# Your 150 K sample is mostly free pairs; here is how to choose a density or a material

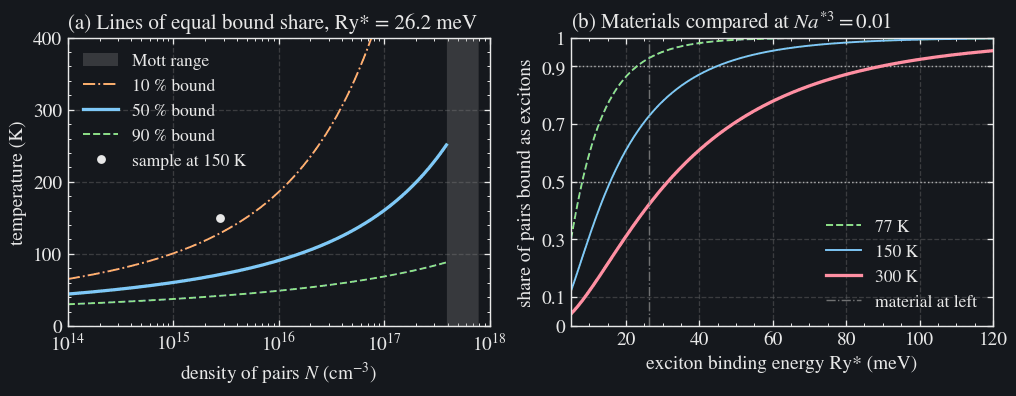

You followed the vertical line in (b) up to the blue 150 K curve, found a share a little above 0.7, and concluded that your sample is mainly excitons. The reading is right, but it belongs to a different density. Panel (b) is drawn for $Na^{*3}=0.01$, where $N$ is the density of pairs and $a^*$ the exciton Bohr radius. For your material, with $a^*\approx 2.95$ nm, that means $N\approx 3.9\times10^{17}$ cm⁻³, the left edge of the grey band in (a).

Your sample is the white dot, about 140 times more dilute. It lies on the hot side of the orange line, so fewer than 10 % of its pairs are bound. Diluting a pair gas favours free carriers, because they gain more entropy from the extra volume than excitons do.

## Choosing a density for your material

I take your goal to be a sample at 150 K with more than half of its pairs bound. The curves come from a Saha equilibrium between free pairs and 1s excitons. If $b$ is the bound share, then at fixed temperature in one material

$$\frac{b}{(1-b)^2}\propto N .$$

| bound share $b$ | $b/(1-b)^2$ |
|---|---|
| 0.10 | 0.123 |
| 0.50 | 2 |
| 0.60 | 3.75 |
| 0.90 | 90 |

Test this on the figure by moving right from the white dot at constant temperature. You meet the orange line near $5\times10^{15}$ cm⁻³ and the blue line near $8\times10^{16}$ cm⁻³. That is a factor of 16, as the table requires. Scaling back from the orange crossing to your density puts your sample at about 6 % bound.

Your working window at 150 K therefore runs from the blue line to the grey band. **I would aim for $N\approx1.5\times10^{17}$ cm⁻³.** This is 1.9 times the half-bound density, so $b/(1-b)^2\approx3.75$ and about 60 % of the pairs are bound. It also leaves two margins:

- **Density:** you stay a factor of 2.6 below the start of the Mott range, where excitons cease to exist as separate bound pairs.
- **Temperature:** the blue line at this density lies roughly 30 K above your operating point. The relevant temperature is that of the pairs, so if your excitation leaves the carriers hotter than the lattice, that difference comes out of this margin.

Treat the 60 % as an estimate. The model has no screening, which weakens the binding as the Mott range is approached, so the margin on the density side is worth keeping.

## If you need 90 % bound

More excitation won't get you there at 150 K. Going from 50 % to 90 % costs another factor of 45 in density, which would take you to about $3.6\times10^{18}$ cm⁻³, far beyond the grey band. Panel (a) shows the same limit directly: follow the green line to its right-hand end and read the temperature there. That is the highest temperature at which this material can be 90 % bound before the Mott range begins. You can either cool below it or change the material.

For a change of material, (b) is the right panel. Find where the blue curve crosses the upper dotted line, and read off the exciton binding energy Ry\*. As a check, the pink 300 K curve should cross the same line at twice that energy: at fixed $Na^{*3}$, the share depends only on the ratio of Ry\* to $k_\mathrm{B}T$.

I would treat that crossing as a minimum, not as a design value, since every point in (b) sits at the lower edge of the Mott range. Suppose you want to work ten times more dilute, at $Na^{*3}=0.001$, and still have 90 % bound. You can get the answer from the same curve:

1. At the target density, $b/(1-b)^2$ must equal 90.
2. At the density used in (b), ten times higher, the same material would have $b/(1-b)^2=900$.
3. That corresponds to $b\approx0.967$.
4. The blue curve reaches this height at roughly 65–70 meV.

**So for 90 % bound at 150 K with a tenfold density margin, look for Ry\* of about 65–70 meV.** The curve is flat there, so don't try to extract another digit.

Once you have a candidate, convert $Na^{*3}=0.001$ into cm⁻³ with *its* Bohr radius, not yours. Moving sideways in (b) changes the material and, in general, the actual density as well. Two materials compared at the same excitation density won't usually sit at the same $Na^{*3}$, and their bound shares then can't be read from one curve without the density correction above.

Cost: a run of the calculation behind this needed 0.01 s of wall time on one thread of Intel Xeon at 2.3 GHz. The host was shared, so the time is rough.
